# Appendix: Jamming of a precursor pulse on a branched OH network

## Problem

A precursor pulse is applied to a model of the sparse, branched OH network on annealed silica. Each OH group is an adsorption site. Two sites are called neighbours, and are joined by a bond, if a precursor bound at one of them covers the other. The model rests on these premises:

1. The bonds form an infinite tree: there are no closed loops and no ends.
2. A precursor binds to one OH group and consumes it. It needs all neighbouring sites to be free of precursors.
3. Adsorption is irreversible. Bound precursors neither desorb nor move, and by-products do not adsorb.
4. All sites are free at the start. Adsorption attempts arrive at each site independently, at the same constant rate $k$.

The coverage $\theta$ is the probability that a site carries a precursor, so it is counted per initial OH group. The jamming coverage $\theta_J$ is its limit at long exposure.

**Data.**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Pressure of the precursor | $p$ | 1 Pa | given |
| Temperature of gas and surface | $T$ | 500 K | given |
| Target fraction of the jamming coverage | $f$ | 0.95 | given |
| Initial density of OH groups | $N_s$ | 1.6 nm⁻² | assumed |
| Mass of a precursor molecule | $m$ | 200 amu | assumed |
| Capture area of a site | $A$ | 0.1 nm² | assumed |
| Probability that a hit on $A$ is an attempt | $s_0$ | 0.001 | assumed |
| Oxide volume per metal atom | $v_m$ | 0.04 nm³ | assumed |

Each precursor carries one metal atom, which stays on the surface when the cycle is completed.

**Questions.**

(a) Derive $\theta_J$ for a network in which every site has $z$ neighbours (a Bethe lattice of coordination number $z$). Evaluate it for $z=3$.

(b) Find the density of bound precursors, the density of unreacted OH groups and the equivalent oxide thickness of the first cycle for $z=3$.

(c) Find the exposure time after which the coverage is $f\theta_J$ for $z=3$.

(d) Now let the coordination number vary from site to site. Fractions 0.25, 0.5 and 0.25 of the sites, which are assumed values, have 2, 3 and 4 neighbours. The mean is again 3. Find the jamming coverage and compare it with that of (a).

## Solution

### (a) Jamming coverage of the Bethe lattice

**The first attempt decides.** If the first attempt at a site succeeds, the site is occupied from then on. If it fails, a neighbour is occupied. That neighbour stays occupied by premise 3, so every later attempt fails too. A site is therefore occupied at time $t$ if its first attempt came before $t$ and found all neighbours free of precursors.

With the dimensionless time $\tau=kt$, the first attempt at a site has the probability density $e^{-\tau}$. The probability that a site has been attempted by time $\tau$ is

$$x = 1-e^{-\tau},\qquad dx=e^{-\tau}\,d\tau .$$

The variable $x$ runs from 0 at the start to 1 at long exposure, and it replaces time below.

**One branch.** Consider a site $i$ that has not been attempted yet. It is empty, and it has had no influence on its neighbours. Because the network is a tree, the $z$ branches that start at $i$ are connected through $i$ alone, so they have evolved independently. Let $u(x)$ be the probability that a given neighbour $j$ of $i$ is free of a precursor under this condition.

Site $j$ becomes occupied in the interval $dx$ if its first attempt falls in that interval and its $z-1$ outer neighbours are free of precursors. The remaining neighbour is $i$, which is empty by the condition. Just before its first attempt, $j$ is itself a site that has not been attempted. Each of its outer neighbours is then free with the same probability $u(x)$, and independently of the others. Hence

$$\frac{du}{dx}=-u^{\,z-1},\qquad u(0)=1 .$$

For $z>2$, separation of variables gives

$$\frac{u^{-(z-2)}-1}{z-2}=x
\quad\Longrightarrow\quad
u(x)=\left[1+(z-2)x\right]^{-1/(z-2)} .$$

**The coverage.** Site $i$ becomes occupied in $dx$ if its first attempt falls in that interval and all $z$ neighbours are free:

$$\frac{d\theta}{dx}=u^{\,z}.$$

Division by the equation for $u$ gives $d\theta/du=-u$. With $\theta=0$ at $u=1$,

$$\theta=\frac{1-u^2}{2}
=\frac12\left\{1-\left[1+(z-2)x\right]^{-2/(z-2)}\right\}.$$

At long exposure $x\to1$, and the jamming coverage is

$$\boxed{\;\theta_J=\frac12\left[1-(z-1)^{-2/(z-2)}\right]\;}$$

**The linear chain.** For $z=2$ the equation for $u$ is $du/dx=-u$, so $u=e^{-x}$ and $\theta_J=(1-e^{-2})/2$, which is 0.4323. The boxed formula has the same limit, because $\ln(z-1)/(z-2)\to1$ as $z\to2$.

**Three neighbours.** For $z=3$,

$$u(x)=\frac{1}{1+x},\qquad
\theta(x)=\frac12\left[1-\frac{1}{(1+x)^2}\right],\qquad
\theta_J=\frac12\left(1-\frac14\right)=\frac38 .$$

As a decimal number, $\theta_J$ is 0.3750.

**Check with finite trees.** The value 3/8 can be enclosed between the results for trees of finite size. Let the tree end after $n$ generations of neighbours around a central site that has three neighbours. Each site of the generations before the last has two outer neighbours, and the sites of the last generation have none. The argument for a branch then gives the recursion

$$u_0=1,\qquad u_n(x)=1-\int_0^x u_{n-1}(y)^2\,dy,$$

and the central site has the final coverage

$$\Theta_n=\int_0^1 u_n(x)^3\,dx .$$

The function $u=1/(1+x)$ satisfies the same integral equation with $u$ on both sides. Since $u_0\ge u$, the recursion gives $u_1\le u$, then $u_2\ge u$, and so on in alternation. Odd $n$ therefore give lower bounds on $\theta_J$ and even $n$ give upper bounds.

| Generations $n$ | $\Theta_n$ | Bound on $\theta_J$ |
|---|---|---|
| 1 | 0.2500 | lower |
| 2 | 0.4429 | upper |
| 3 | 0.3590 | lower |
| 4 | 0.3790 | upper |

The first row also follows from symmetry. The central site and its three neighbours are attempted in random order, and the central site is occupied if it comes first, which has the probability 1/4.

### (b) Densities and thickness after the first cycle

The density of bound precursors at jamming is

$$\Gamma=\theta_J N_s .$$

With $N_s$ = 1.6 nm⁻² this is 0.600 nm⁻². Each precursor consumes one OH group, so the density of unreacted OH groups is

$$N_{\mathrm{left}}=(1-\theta_J)N_s,$$

which is 1 nm⁻².

At jamming, every unreacted group has at least one occupied neighbour, since otherwise its first attempt would have succeeded. The mean number of occupied neighbours follows from a pair of neighbouring sites $i$ and $j$. If $j$ is occupied, $i$ is empty, so the probability that $j$ is occupied and $i$ is empty equals $\theta_J$. Given that $i$ is empty, the probability that $j$ is occupied is $\theta_J/(1-\theta_J)$. For the three neighbours together the mean is

$$\frac{3\,\theta_J}{1-\theta_J}=\frac95 .$$

The equivalent thickness is defined as the oxide volume per surface area. With one metal atom per bound precursor,

$$h_1=\Gamma v_m .$$

The units are nm⁻² × nm³ = nm, and the value is 0.0240 nm. It refers to the first cycle, because the premises describe the initial OH network.

### (c) Exposure time

**Attempt rate.** For an ideal gas with a Maxwell distribution of velocities, the Hertz–Knudsen law gives the number of hits per area and time:

$$J=\frac{p}{\sqrt{2\pi m k_BT}} .$$

The units are Pa/(kg J)$^{1/2}$. Since Pa = kg m⁻¹ s⁻² and (kg J)$^{1/2}$ = kg m s⁻¹, this equals m⁻² s⁻¹. With the data above, $J$ is 8330 nm⁻² s⁻¹.

A site has the capture area $A$, and a hit on it is an attempt with probability $s_0$. The attempt rate per site is

$$k=s_0AJ,$$

which is 0.833 s⁻¹. The pressure is taken as constant in time and equal over the surface, as premise 4 requires.

**Time to the target.** The condition $\theta(x_f)=f\theta_J$ with the coverage for $z=3$ reads

$$\frac12\left[1-\frac{1}{(1+x_f)^2}\right]=f\theta_J
\quad\Longrightarrow\quad
x_f=\frac{1}{\sqrt{1-2f\theta_J}}-1 .$$

For $f$ = 0.95 this gives $x_f$ = 0.8650. From $x=1-e^{-kt}$ the exposure time is

$$t_f=-\frac{\ln(1-x_f)}{k}.$$

The numerator $-\ln(1-x_f)$ is 2.003, and division by $k$ gives $t_f$ = 2.40 s. Since $k$ is proportional to $p$ while $x_f$ does not depend on $p$, the product $p\,t_f$ is fixed at constant $T$. Its value is 2.40 Pa s.

The plot below shows the coverage for $z=3$ against the exposure time at $p$ = 1 Pa and $T$ = 500 K, with the other data as tabulated. The coverage rises steeply at first and then levels off towards $\theta_J$. It crosses the target $f\theta_J$ at $t_f$, where the curve is already rather flat.

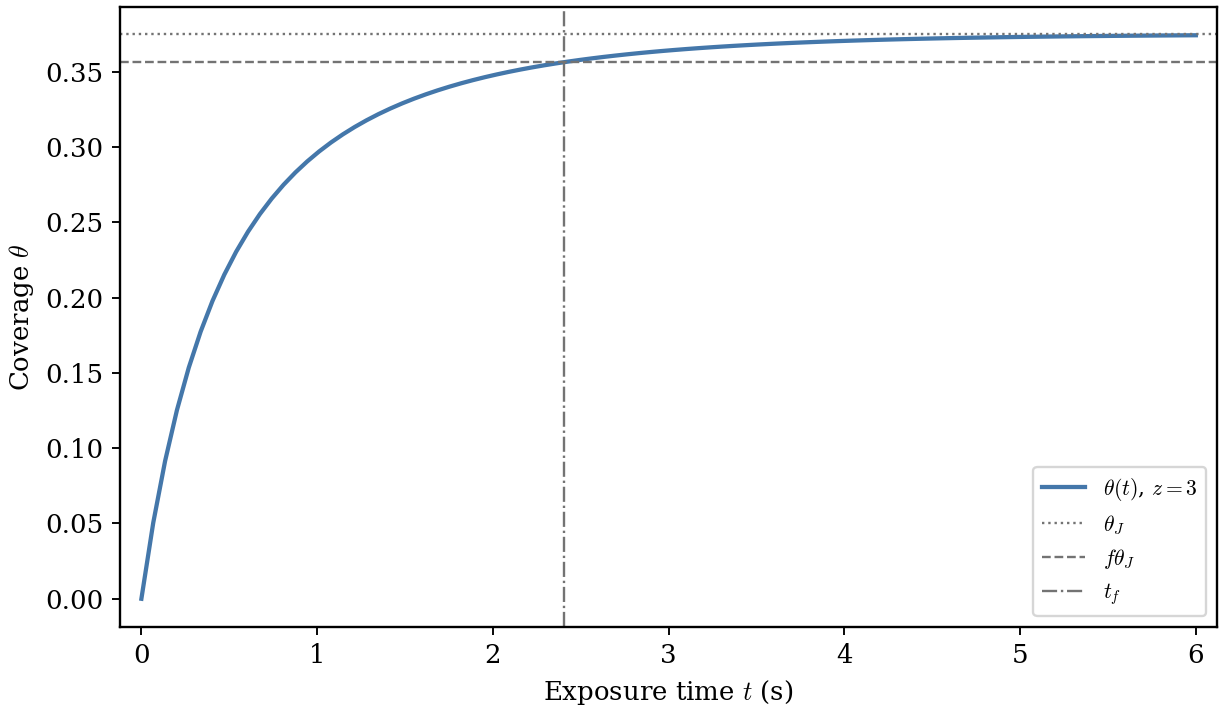

### (d) Coordination number that varies from site to site

**Equations for the mixed network.** Let $p_n$ be the fraction of sites with $n$ neighbours, and let the coordination numbers of different sites be independent apart from the weighting stated next. A site that is reached along a bond is counted once for each of its bonds. Its coordination number is therefore $n$ with the probability $np_n/\bar z$, where $\bar z=\sum_n np_n$ is the mean.

Define

$$G_0(u)=\sum_n p_nu^n,\qquad
G_1(u)=\frac{1}{\bar z}\sum_n np_nu^{n-1}.$$

The branch argument of (a) holds with $u$ averaged over the coordination numbers in the branch. A neighbour with $n$ bonds has $n-1$ outer neighbours, so

$$\frac{du}{dx}=-G_1(u),\qquad \frac{d\theta}{dx}=G_0(u).$$

For the stated fractions, $\bar z=3$ and

$$G_0=\frac{u^2(1+u)^2}{4},\qquad
G_1=\frac{u(1+u)(1+2u)}{6}.$$

**Final value of $u$.** Let $u_J$ be the value of $u$ at $x=1$. Separation of variables and partial fractions give

$$1=\int_{u_J}^{1}\frac{du}{G_1(u)}
=6\int_{u_J}^{1}\left(\frac1u+\frac1{1+u}-\frac4{1+2u}\right)du
=6\left[\ln\frac{u(1+u)}{(1+2u)^2}\right]_{u_J}^{1}.$$

The fraction in the logarithm is 2/9 at $u=1$. Hence

$$\frac{u_J(1+u_J)}{(1+2u_J)^2}=\frac29\,e^{-1/6}.$$

With $s=1+2u_J$ one has $u_J(1+u_J)=(s^2-1)/4$, and the equation becomes linear in $1/s^2$:

$$s=\left(1-\frac89\,e^{-1/6}\right)^{-1/2}.$$

This gives $s$ = 2.0098 and $u_J=(s-1)/2$ = 0.5049.

**Jamming coverage.** Division of the two rate equations gives

$$\theta_J^{\mathrm{mix}}=\int_{u_J}^{1}\frac{G_0}{G_1}\,du
=\frac32\int_{u_J}^{1}\frac{u(1+u)}{1+2u}\,du .$$

The substitution $r=1+2u$ turns the integrand into $(r^2-1)/(4r)$ with $du=dr/2$, so

$$\theta_J^{\mathrm{mix}}
=\frac{3}{16}\int_s^3\left(r-\frac1r\right)dr
=\frac{3}{16}\left[\frac{9-s^2}{2}-\ln\frac3s\right].$$

The value is 0.3900. It exceeds the coverage 3/8 of the uniform network by 4.0 %. The density of bound precursors becomes 0.624 nm⁻², and the equivalent thickness becomes 0.0250 nm.

**Coverage by type of site.** A site with $n$ neighbours has the final coverage

$$\theta_n=\int_0^1u^n\,dx=\int_{u_J}^{1}\frac{u^n}{G_1(u)}\,du .$$

| Neighbours $n$ | Fraction of sites | Coverage $\theta_n$ |
|---|---|---|
| 2 | 0.25 | 0.5048 |
| 3 | 0.5 | 0.3796 |
| 4 | 0.25 | 0.2958 |

The average of the last column, weighted with the fractions, is $\theta_J^{\mathrm{mix}}$.

**Why the mixed network holds more.** Two inequalities give the sign of the difference. First,

$$G_1(u)-u^2=-\frac{u(1-u)(2u-1)}{6}\le0
\qquad\text{for }\tfrac12\le u\le1 .$$

In this range $u$ decreases more slowly in the mixed network than in the uniform one. The uniform network reaches $u=1/2$ at $x=1$, so at each $x$ the mixed network has a value of $u$ at least as large. Second,

$$G_0(u)-u^3=\frac{u^2(1-u)^2}{4}\ge0 .$$

At equal $u$, the mixed network thus adsorbs at least as fast. Both effects raise the coverage. The mean coordination number alone therefore does not fix the jamming coverage: the distribution of neighbours enters as well.

## Results

| Quantity | Every site has 3 neighbours | 2, 3 or 4 neighbours, mean 3 |
|---|---|---|
| Jamming coverage | 0.3750 | 0.3900 |
| Bound precursors (nm⁻²) | 0.600 | 0.624 |
| Unreacted OH groups (nm⁻²) | 1 | 0.976 |
| First-cycle thickness (nm) | 0.0240 | 0.0250 |

For the uniform network, the fraction 0.95 of the jamming coverage is reached after 2.40 s. The densities, thicknesses and times are results of the model with its assumed parameters. The coverage 3/8 follows from premises 1 to 4 and $z=3$ without any of the tabulated data.